\section*{The Lewis-number rule for condensation particle counters}

A condensation counter makes particles visible by growing droplets on them, which requires a gas supersaturated with vapor. The gas flows through a tube of radius $R$ whose wetted wall is held at $T_w$ for $x>0$. It enters at $x=0$ with uniform temperature $T_{in}$, saturated with the vapor at that temperature. The sign convention is
\begin{equation}
\Delta T=T_{in}-T_w ,
\end{equation}
so that $\Delta T>0$ is a cold wall and $\Delta T<0$ a warm wall. The saturation ratio is $S=p/p_{s}(T)$, with $p$ the vapor partial pressure and $p_{s}$ the saturation pressure. The Lewis number is $\mathrm{Le}=a/D$, where $a$ is the thermal diffusivity of the gas and $D$ the diffusivity of the vapor in it.

The premises are steady, fully developed laminar flow of mean speed $U$, constant gas properties, uniform total pressure and a dilute vapor. Axial diffusion, thermal diffusion, droplet curvature and the heat and vapor exchanged with droplets are left out of the model.

\subsection*{Problem 1: One function for heat and vapor}

Show that the temperature and the vapor pressure in the tube are described by the same dimensionless function, taken at two different arguments.

\textbf{Solution.} The velocity profile is $u=2U(1-r^2/R^2)$, whose average over the cross-section is $U$. The balances of heat and vapor are
\begin{equation}
u\,\frac{\partial T}{\partial x}=\frac{a}{r}\frac{\partial}{\partial r}\!\left(r\frac{\partial T}{\partial r}\right),\qquad
u\,\frac{\partial p}{\partial x}=\frac{D}{r}\frac{\partial}{\partial r}\!\left(r\frac{\partial p}{\partial r}\right).
\end{equation}
The second follows from the balance for the vapor mole fraction, which is $p$ divided by the uniform total pressure.

Let $\rho=r/R$, and let $G(\rho,\xi)$ be the bounded solution of
\begin{equation}
2(1-\rho^2)\frac{\partial G}{\partial \xi}=\frac1\rho\frac{\partial}{\partial\rho}\!\left(\rho\frac{\partial G}{\partial\rho}\right),\qquad G(\rho,0)=1,\quad G(1,\xi)=0 .
\end{equation}
This is the Graetz function. Setting $\xi=ax/(UR^2)$ turns the heat balance into the equation for $G$, and $\xi=Dx/(UR^2)$ does the same for the vapor balance. The wetted wall fixes $p=p_s(T_w)$ at $\rho=1$, and the saturated inflow fixes $p=p_s(T_{in})$ at $x=0$. Hence
\begin{align}
T&=T_w+\Delta T\,G_t, & G_t&=G\!\left(\rho,\frac{ax}{UR^2}\right),\\
p&=p_s(T_w)+\left[p_s(T_{in})-p_s(T_w)\right]G_v, & G_v&=G\!\left(\rho,\frac{Dx}{UR^2}\right).
\end{align}
The fields differ in shape through the two diffusivities.

\subsection*{Problem 2: The Graetz function decreases downstream}

Show that $G(\rho,\xi)$ decreases strictly with $\xi$ at every $\rho<1$.

\textbf{Solution.} The coefficient $2(1-\rho^2)$ is positive inside the tube, so the equation is parabolic there with $\xi$ in the role of time. The maximum principle for bounded solutions gives $0\le G\le1$. For a fixed shift $\eta>0$ define
\begin{equation}
W(\rho,\xi)=G(\rho,\xi)-G(\rho,\xi+\eta).
\end{equation}
Since the equation is linear and its coefficients do not depend on $\xi$, $W$ satisfies the same equation. It vanishes at the wall and starts from $W(\rho,0)=1-G(\rho,\eta)\ge0$. The maximum principle then gives $W\ge0$ for all $\xi>0$.

Suppose $W$ vanished at an interior point with $\xi>0$. By the strong maximum principle it would vanish at all smaller $\xi$, and so at the inlet. But $G(\rho,\eta)\to0$ as $\rho\to1$, so $W(\rho,0)$ is positive near the wall. The supposition fails and $W>0$. The same principle applied to $1-G$ gives $G(\rho,\eta)<1$ in the interior, which covers the start $\xi=0$.

At a common position $x>0$ inside the tube it follows that
\begin{equation}
G_v>G_t\ \text{ if } D<a,\qquad G_v<G_t\ \text{ if } D>a .
\end{equation}
The quantity with the smaller diffusivity keeps more of its inlet excess or deficit.

\subsection*{Problem 3: Supersaturation for a small temperature step}

Find $S-1$ to first order in $\Delta T$, and determine which wall produces supersaturation.

\textbf{Solution.} Let $b=d\ln p_s/dT$ at $T_w$. To first order,
\begin{equation}
\frac{p}{p_s(T_w)}=1+b\,\Delta T\,G_v,\qquad
\frac{p_s(T)}{p_s(T_w)}=1+b\,\Delta T\,G_t .
\end{equation}
The quotient of the two expressions gives
\begin{equation}
S-1=b\,\Delta T\left[G\!\left(\rho,\frac{Dx}{UR^2}\right)-G\!\left(\rho,\frac{ax}{UR^2}\right)\right]+O(\Delta T^2).
\end{equation}

For a saturation pressure that rises with temperature, $b>0$. Problem 2 fixes the sign of the bracket, so at any given interior point and for a sufficiently small step:
\begin{itemize}
\item if $D<a$, that is $\mathrm{Le}>1$, supersaturation requires $\Delta T>0$, a cold wall;
\item if $D>a$, that is $\mathrm{Le}<1$, supersaturation requires $\Delta T<0$, a warm wall.
\end{itemize}
In the first case the gas cools faster than it loses vapor to the wall. In the second it gains vapor from the wall faster than it warms.

\subsection*{Problem 4: Equal diffusivities and the second order}

Find the second-order term of $S-1$. What happens at $\mathrm{Le}=1$?

\textbf{Solution.} Let $c=p_s''/p_s$ at $T_w$. Then
\begin{align}
\frac{p}{p_s(T_w)}&=1+\left(b\,\Delta T+\tfrac12c\,\Delta T^2\right)G_v+\dots,\\
\frac{p_s(T)}{p_s(T_w)}&=1+b\,\Delta T\,G_t+\tfrac12c\,\Delta T^2G_t^2+\dots
\end{align}
The vapor pressure is linear in $G_v$, whereas the saturation pressure follows the curve $p_s(T)$. Dividing and collecting powers gives
\begin{equation}
S-1=b\,\Delta T\,(G_v-G_t)+C\,\Delta T^2+O(\Delta T^3),
\end{equation}
\begin{equation}
C=\tfrac12c\,(G_v-G_t^2)-b^2G_t(G_v-G_t).
\end{equation}

At $D=a$ the two functions coincide, $G_v=G_t=G$, and
\begin{equation}
S-1=\tfrac12c\,\Delta T^2\,G(1-G)+O(\Delta T^3).
\end{equation}
For a convex saturation curve, $c>0$, this is positive inside the tube for both signs of $\Delta T$. The state of the gas then lies on a chord of the saturation curve, and a chord of a convex curve lies above it. The Lewis-number rule therefore concerns the first-order term, which must outweigh $C\,\Delta T^2$ for the rule to fix the sign of $S-1$.

\subsection*{Problem 5: The Graetz function on the axis}

Obtain a series for $G(0,\xi)$ and compute its first four terms.

\textbf{Solution.} A product $\varphi(\rho)\,e^{-\lambda^2\xi/2}$ solves the equation of Problem 1 if
\begin{equation}
\frac1\rho\frac{d}{d\rho}\!\left(\rho\frac{d\varphi}{d\rho}\right)+\lambda^2(1-\rho^2)\varphi=0 .
\end{equation}
With $z=\lambda\rho^2$ and $\varphi=e^{-z/2}w(z)$ this becomes Kummer's equation
\begin{equation}
z\,w''+(1-z)\,w'-\left(\tfrac12-\tfrac{\lambda}{4}\right)w=0 .
\end{equation}
The solution regular on the axis, normalized to $\varphi(0)=1$, is
\begin{equation}
\varphi(\rho)=e^{-\lambda\rho^2/2}\,{}_1F_1\!\left(\tfrac12-\tfrac{\lambda}{4};1;\lambda\rho^2\right).
\end{equation}
The wall condition $\varphi(1)=0$ selects the eigenvalues $\lambda_n$ as the roots of
\begin{equation}
{}_1F_1\!\left(\tfrac12-\tfrac{\lambda}{4};1;\lambda\right)=0 .
\end{equation}
The eigenfunctions are orthogonal with weight $\rho(1-\rho^2)$. Projection of the inlet condition $G=1$ gives
\begin{equation}
G(0,\xi)=\sum_{n=0}^{\infty}A_n e^{-\lambda_n^2\xi/2},\qquad
A_n=\frac{\int_0^1\rho(1-\rho^2)\varphi_n\,d\rho}{\int_0^1\rho(1-\rho^2)\varphi_n^2\,d\rho}.
\end{equation}

\begin{center}
\begin{tabular}{ccc}
$n$ & $\lambda_n$ & $A_n$\\ \hline
0 & 2.7044 & 1.476\\
1 & 6.6790 & −0.8061\\
2 & 10.673 & 0.5888\\
3 & 14.671 & −0.4759
\end{tabular}
\end{center}

The numerical results below use these four terms.

\subsection*{Problem 6: Diffusivities that are nearly equal}

Let $D/a=1+\epsilon$ with small $|\epsilon|$. How does the first-order supersaturation on the axis depend on $\epsilon$, and where is it largest?

\textbf{Solution.} Write $\xi=ax/(UR^2)$, so that the vapor argument is $(1+\epsilon)\xi$. Expansion in $\epsilon$ gives
\begin{equation}
G_v-G_t=\epsilon\,\xi\,\frac{\partial G}{\partial\xi}(0,\xi)+O(\epsilon^2),
\end{equation}
and thus, to first order in both $\Delta T$ and $\epsilon$,
\begin{equation}
S-1=-\epsilon\,b\,\Delta T\,m(\xi),\qquad m(\xi)=-\xi\,\frac{\partial G}{\partial\xi}(0,\xi)>0 .
\end{equation}
The minus sign contains the rule: a positive $\epsilon$ calls for a negative $\Delta T$. A numerical search for $\xi$ between 0.08 and 1 puts the maximum of $m$ at $\xi$ equal to 0.294, where $m$ equals 0.534. The available supersaturation is proportional to the departure of $D/a$ from one.

The volumetric flow rate is $Q=\pi R^2U$, so
\begin{equation}
\xi=\frac{\pi a x}{Q},\qquad x=\frac{Q\,\xi}{\pi a}.
\end{equation}
At fixed $Q$ the position of the maximum does not depend on the tube radius.

\subsection*{Problem 7: Water vapor in argon process gas}

Argon process gas is saturated with water vapor and sent through a wetted tube to detect particles. The flow rate is 5 cm$^3$/s, the wall is at 300 K, and the inflow differs from it by 1 K. Model the gas with the assumed values $D$ = 0.25 cm$^2$/s and $a$ = 0.21 cm$^2$/s, and the water with an assumed constant molar heat of vaporization $L$ = 44 kJ/mol. Choose the wall, locate the largest first-order supersaturation on the axis and compute $S$ there for both signs of the step.

\textbf{Solution.} \emph{Choice of wall.} The model has $\mathrm{Le}=a/D$ equal to 0.840, which is below one. Problem 3 then requires a warm wall, so the argon must enter colder than the wall.

\emph{Position.} Let $\xi=ax/(UR^2)$ again. The first-order supersaturation is largest where $G_t-G_v$ is largest, which requires
\begin{equation}
\frac{d}{d\xi}\left[G\!\left(0,\frac{D}{a}\xi\right)-G(0,\xi)\right]=0 .
\end{equation}
The numerical root is $\xi$ = 0.270, where $G_t$ = 0.548 and $G_v$ = 0.455. The difference $G_t-G_v$ is 0.0930.

Positions outside the interval from 0.08 to 1 cannot exceed this. At smaller $\xi$ the monotonic decrease of $G$ bounds the difference by $1-G(0,D\xi/a)$, which is at most 0.0515. At larger $\xi$ it is bounded by $G(0,\xi)$, which is at most 0.0381. With $x=Q\xi/(\pi a)$ the maximum lies 2.05 cm behind the start of the wetted wall.

\emph{First-order supersaturation.} For an ideal vapor, a condensed phase of negligible molar volume and constant $L$, the Clausius--Clapeyron law gives
\begin{equation}
b=\frac{L}{R_gT_w^2},\qquad c=b^2-\frac{2b}{T_w},
\end{equation}
with $R_g$ the gas constant. Here $b$ is 0.0588 K$^{-1}$. The warm wall has $\Delta T<0$, and the first-order formula gives a supersaturation $S-1$ of 0.547 percent. The cold wall gives the same magnitude with a negative sign.

\emph{Check with the full saturation curve.} Let $\beta=L/(R_gT_w)$ and $q=\Delta T/T_w$. Inserting the integrated Clausius--Clapeyron law into the fields of Problem 1 yields
\begin{equation}
S=\left\{1+\left[\exp\!\left(\frac{\beta q}{1+q}\right)-1\right]G_v\right\}\exp\!\left(-\frac{\beta qG_t}{1+qG_t}\right).
\end{equation}
At the same point this gives

\begin{center}
\begin{tabular}{lcc}
 & inflow temperature (K) & $S-1$ (percent)\\ \hline
warm wall & 299.0 & 0.588\\
cold wall & 301.0 & −0.506
\end{tabular}
\end{center}

The warm wall supersaturates the argon stream and the cold wall leaves it undersaturated at this point. The mean of the two entries is 0.0413 percent. It agrees with the second-order term $C\,\Delta T^2$ of Problem 4, which is 0.0413 percent and raises $S$ for either sign of the step.

The check with the full saturation curve is extended along the tube axis in the figure, for a wall at 300 K, a step of 1 K in either direction, a flow rate of 5 cm$^3$/s and the assumed $D$ = 0.25 cm$^2$/s and $a$ = 0.21 cm$^2$/s. Over the whole plotted length the warm wall keeps the gas on the axis supersaturated and the cold wall keeps it undersaturated. Both departures from saturation are largest near the vertical line, which marks the position found from the first-order formula, and fade downstream.

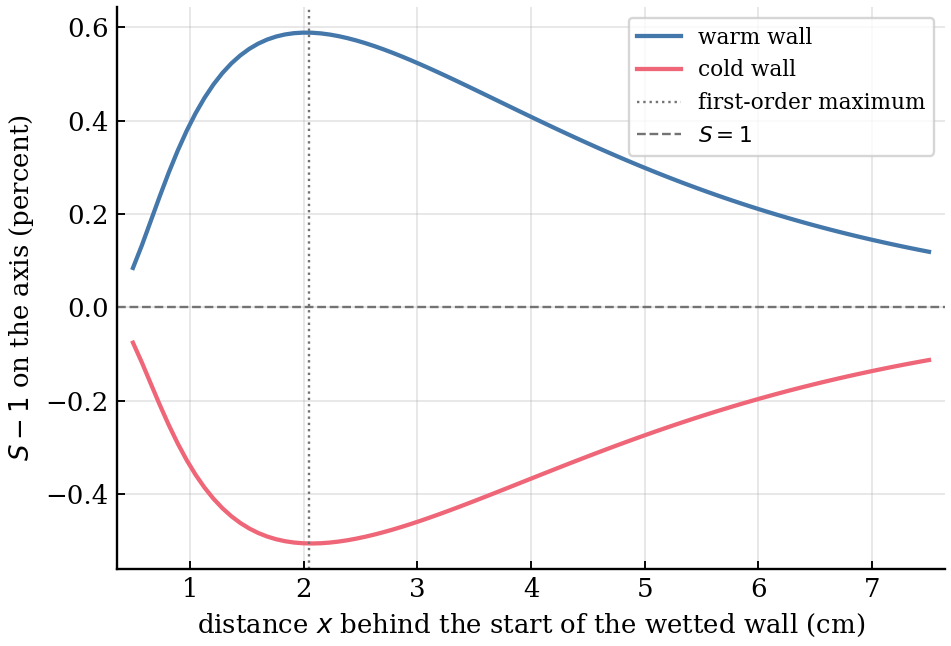

\emph{Limit of the small step.} For a cold wall the positive second-order term opposes the negative first-order term. With $G_v$ and $G_t$ held at their values above, the full expression for $S$ crosses one from below at a cold-wall step of 15.2 K. A step of that size lies outside the small-step premise. Within that premise, the model of water vapor in argon has $D>a$ and calls for a warm-wall counter.